# Margin comments on the width of a dissociated dislocation

**The annotated result.** A perfect dislocation on a {111} plane of an fcc crystal splits into two Shockley partials joined by a stacking fault. Their equilibrium separation is

$$d=\frac{\mu b_p^2}{8\pi\gamma}\,\frac{2-\nu}{1-\nu}\left[1-\frac{2\nu\cos 2\beta}{2-\nu}\right],\qquad b_p=\frac{a}{\sqrt6}.$$

Here $\mu$ is the shear modulus, $\nu$ Poisson's ratio, $\gamma$ the fault energy per area, $a$ the cubic lattice parameter, and $\beta$ the angle between the perfect Burgers vector and the line.

**Premises.** The medium is isotropic and linearly elastic, with $0<\nu<1/2$. The partials are straight, parallel and infinitely long. There is no applied stress and no lattice friction, and $\gamma>0$ does not depend on $d$.

**Conventions.** The line direction is $+z$, the glide plane is $y=0$, and $x$ runs across the line in that plane. A displacement rises by the Burgers vector on a right-handed circuit about $+z$. With the cut placed at negative $x$, the material above the plane has therefore slipped by the Burgers vector, relative to the material below, where $x$ is less than the line's position. The screw component $b_s$ lies along $z$ and the edge component $b_e$ along $x$.

## Comment 1, on "$b_p=a/\sqrt6$"

**Problem.** Split $\mathbf b=\frac a2[1\bar10]$ into two partials in the plane (111). Find their length and the angle between them, and explain why the fault lies between the lines.

**Solution.** Take

$$\frac a2[1\bar10]=\frac a6[2\bar1\bar1]+\frac a6[1\bar21].$$

Both vectors on the right are perpendicular to [111], since their components sum to zero. Each has squared length $6a^2/36=a^2/6$, which gives $b_p=a/\sqrt6$. Their scalar product is $(2+2-1)a^2/36=a^2/12$, half of $b_p^2$, so they enclose the angle $\pi/3$. Having equal lengths, they lie symmetrically about their sum, at $\pm\pi/6$ from $\mathbf b$.

Put partial 1 at $x=0$ and partial 2 at $x=d$. For $x<0$ the slip is $\mathbf b_1+\mathbf b_2=\mathbf b$, a lattice translation, and the stacking is restored. For $0<x<d$ the slip is $\mathbf b_2$ alone. Its components are not all multiples of $a/2$, as those of an fcc lattice translation must be, so this strip is faulted. Its area per unit length of line is $d$.

## Comment 2, on the lone factor $1/(1-\nu)$

**Problem.** Find the shear stress that each component of a dislocation at the origin produces on its glide plane.

**Solution.** For the screw component, $u_z=b_s\theta/2\pi$, where $\theta$ is the polar angle. This function is harmonic, as equilibrium requires, and

$$\sigma_{yz}(x,0)=\mu\,\partial_yu_z=\frac{\mu b_s}{2\pi x}.$$

For the edge component, with $r^2=x^2+y^2$, take

$$u_x=\frac{b_e}{2\pi}\left[\theta+\frac{xy}{2(1-\nu)r^2}\right],$$

$$u_y=-\frac{b_e}{2\pi}\left[\frac{1-2\nu}{4(1-\nu)}\ln r^2+\frac{x^2-y^2}{4(1-\nu)r^2}\right].$$

The logarithm's argument is understood as divided by a fixed squared length, which adds a rigid shift.

Three checks establish this field.

*Burgers vector.* On one circuit $\theta$ grows by $2\pi$ and every other term returns to its value, so $u_x$ rises by $b_e$.

*Equilibrium.* The dilatation is

$$\Delta=\partial_xu_x+\partial_yu_y=-\frac{b_e(1-2\nu)}{2\pi(1-\nu)}\frac{y}{r^2}.$$

The terms $\theta$ and $\ln r^2$ are harmonic. The Laplacians of $xy/r^2$ and $(x^2-y^2)/r^2$ are $-4/r^2$ times the functions themselves. Hence

$$\nabla^2\mathbf u=\frac{b_e}{2\pi(1-\nu)}\nabla\frac{y}{r^2},$$

and $(1-2\nu)\nabla^2\mathbf u+\nabla\Delta=0$, which is the equilibrium condition without body force.

*No line force.* Hooke's law gives, on a circle of radius $r$, a traction whose $x$ and $y$ components are $\mu b_e/[2\pi(1-\nu)r]$ times $-\sin2\theta$ and $\cos2\theta$. Both integrate to zero around the circle. The core thus carries no net force.

Now set $y=0$ after differentiating:

$$\partial_yu_x+\partial_xu_y=\frac{b_e}{2\pi x}\left[1+\frac{1}{2(1-\nu)}-\frac{1-2\nu}{2(1-\nu)}\right]=\frac{b_e}{2\pi(1-\nu)x}.$$

Therefore

$$\sigma_{xy}(x,0)=\frac{\mu b_e}{2\pi(1-\nu)x}.$$

The factor $1/(1-\nu)$ belongs to the edge component and is absent from the screw component.

## Comment 3, on "the partials repel"

**Problem.** Find the glide force per unit length on partial 2 due to partial 1, for any line character.

**Solution.** If partial 2 advances by $\delta x$, a strip of that width slips by $\mathbf b_2$. Per unit length, the stress of partial 1 does the work $(\sigma_{xy}b_{2e}+\sigma_{yz}b_{2s})\,\delta x$. The screw field has no $\sigma_{xy}$ and the edge field no $\sigma_{yz}$, so mixed products do not occur:

$$f(d)=\frac{\mu}{2\pi d}\left[b_{1s}b_{2s}+\frac{b_{1e}b_{2e}}{1-\nu}\right].$$

The partials make the angles $\beta\pm\pi/6$ with the line. The products of cosines and of sines are

$$b_{1s}b_{2s}=\frac{b_p^2}{2}\left(\frac12+\cos2\beta\right),\qquad b_{1e}b_{2e}=\frac{b_p^2}{2}\left(\frac12-\cos2\beta\right).$$

Interchanging the partials leaves both products unchanged. Over the common denominator the bracket contains

$$(1-\nu)\left(\frac12+\cos2\beta\right)+\frac12-\cos2\beta=\frac{2-\nu-2\nu\cos2\beta}{2},$$

and so

$$f(d)=\frac{K}{d},\qquad K=\frac{\mu b_p^2}{8\pi(1-\nu)}\,(2-\nu-2\nu\cos2\beta).$$

The last factor is at least $2-3\nu$, which is positive for $\nu<1/2$. The total force is a repulsion at every $\beta$, even where one of the two products is negative.

## Comment 4, on "balanced by the fault"

**Problem.** Decide whether the balance reads $f=\gamma$, $f=2\gamma$ or $f=\gamma/2$, and show that the equilibrium is stable.

**Solution.** The separation-dependent energy per unit length is the fault energy minus the work done by the repulsion from a fixed reference separation $r_0$:

$$W(d)=\gamma d-\int_{r_0}^{d}\frac{K}{s}\,ds=\gamma d-K\ln\frac{d}{r_0}.$$

Then $W'(d)=\gamma-K/d$ vanishes at $d=K/\gamma$. This is the annotated formula, and $r_0$ has dropped out. Since $W''=K/d^2>0$, the point is a minimum.

The balance is therefore $f=\gamma$. The fault pulls partial 2 back with $\gamma$ and partial 1 forward with $\gamma$, while the repulsion acts on them with $+f$ and $-f$. The two balances are the same equation, and adding their magnitudes would count it twice.

## Comment 5, on "$\cos2\beta$"

**Problem.** Evaluate the width for $\beta=0,\pi/6,\pi/3,\pi/2$. Interpret the prefactor and the ratio of edge to screw width.

**Solution.** Write $d=g\,\mu b_p^2/[8\pi\gamma(1-\nu)]$ with $g=2-\nu-2\nu\cos2\beta$.

| $\beta$ | $b_{1s}b_{2s}/b_p^2$ | $b_{1e}b_{2e}/b_p^2$ | $g$ |
|---|---|---|---|
| $0$ (screw) | $3/4$ | $-1/4$ | $2-3\nu$ |
| $\pi/6$ | $1/2$ | $0$ | $2(1-\nu)$ |
| $\pi/3$ | $0$ | $1/2$ | $2$ |
| $\pi/2$ (edge) | $-1/4$ | $3/4$ | $2+\nu$ |

At $\beta=\pi/6$ one partial is pure screw. No edge product remains, and the width $\mu b_p^2/(4\pi\gamma)$ is free of $\nu$ at fixed $\mu$. In a perfect screw dislocation the partials have opposite edge components, whose attraction narrows the ribbon. In a perfect edge dislocation the screw components are opposite instead, and the repelling edge components carry the larger factor.

The mean of $\cos2\beta$ over all angles is zero. The prefactor in front of the square bracket is thus the angular mean of $d$.

The first and last rows give

$$\frac{d_{\rm edge}}{d_{\rm screw}}=\frac{2+\nu}{2-3\nu}.$$

The derivative of this ratio with respect to $\nu$ is $8/(2-3\nu)^2>0$. It rises with $\nu$ from the value 1 at $\nu=0$. The quantities $\mu$, $a$ and $\gamma$ have cancelled.

## Comment 6, on "insert $\mu$ and $\nu$"

**Problem.** Apply the result to silver, whose compiled room-temperature constants, listed by D. N. Blaschke, are $C_{11}=$ 123.99 GPa, $C_{12}=$ 93.67 GPa and $C_{44}=$ 46.12 GPa. For the absolute widths use a model crystal with these constants, an assumed lattice parameter $a=$ 0.4 nm and an assumed fault energy $\gamma=$ 0.02 J/m².

**Solution.** An isotropic cubic crystal would have $2C_{44}/(C_{11}-C_{12})=1$. Here this quantity is 3.04, so no single pair $(\mu,\nu)$ reproduces all three constants. The formula needs an isotropic substitute, and the choice must be stated. Two orientation averages are the Voigt average of the stiffnesses and the Reuss average of the compliances:

$$\mu_V=\frac{C_{11}-C_{12}+3C_{44}}{5},\qquad \mu_R=\frac{5(C_{11}-C_{12})C_{44}}{4C_{44}+3(C_{11}-C_{12})}.$$

Both reduce to $C_{44}$ when $C_{11}-C_{12}=2C_{44}$. The bulk modulus is $B=(C_{11}+2C_{12})/3=$ 104 GPa in both averages, and

$$\nu=\frac{3B-2\mu}{2(3B+\mu)}.$$

The assumed lattice parameter gives $b_p=$ 0.163 nm. The widths follow from $\beta=0$ and $\beta=\pi/2$:

| Quantity | Voigt | Reuss |
|---|---|---|
| $\mu$ (GPa) | 33.7 | 25.4 |
| $\nu$ | 0.353 | 0.387 |
| $d_{\rm screw}$ (nm) | 2.60 | 1.84 |
| $d_{\rm edge}$ (nm) | 6.51 | 5.24 |
| $d_{\rm edge}/d_{\rm screw}$ | 2.50 | 2.84 |

The Reuss average has the smaller $\mu$ at the same $B$, hence the larger $\nu$ and, by Comment 5, the larger ratio. Both of its widths are nevertheless smaller than the Voigt widths. Changing the average alters the screw width by a factor of 1.41 and the edge width by a factor of 1.24.

The widths in nanometres belong to the model crystal, because they rest on the assumed $a$ and $\gamma$. They scale as $a^2/\gamma$, so doubling the fault energy halves every width. The ratios contain neither assumed parameter. They follow from silver's listed constants and the chosen average: within the isotropic formula, the edge ribbon is more than twice as wide as the screw ribbon for either choice.

The Voigt curve lies above the Reuss curve at every line character. Both show the equilibrium width $d$ of the model crystal against $\beta$, with silver's listed elastic constants, $a=$ 0.4 nm and $\gamma=$ 0.02 J/m² held fixed. Under either average the ribbon widens steadily from screw at the left to edge at the right.

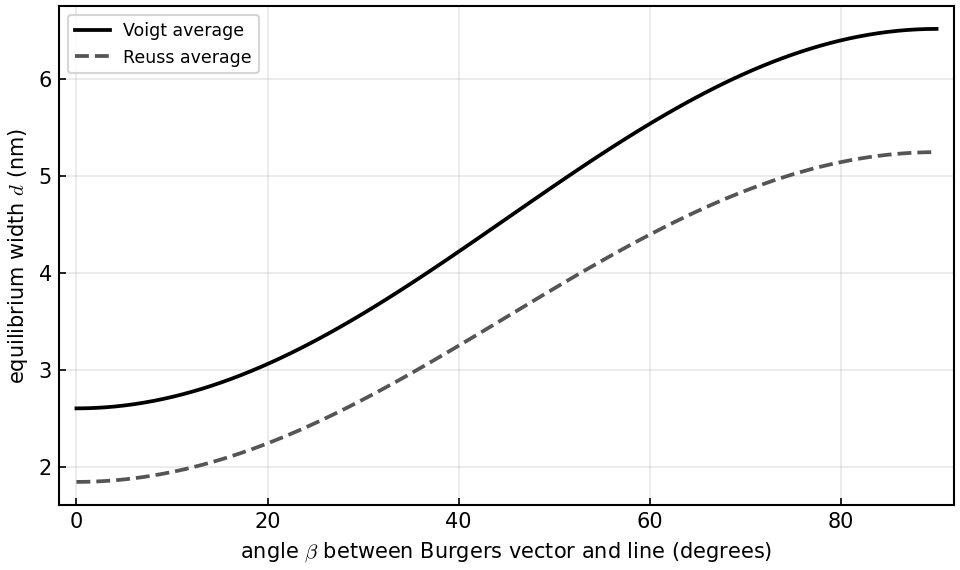

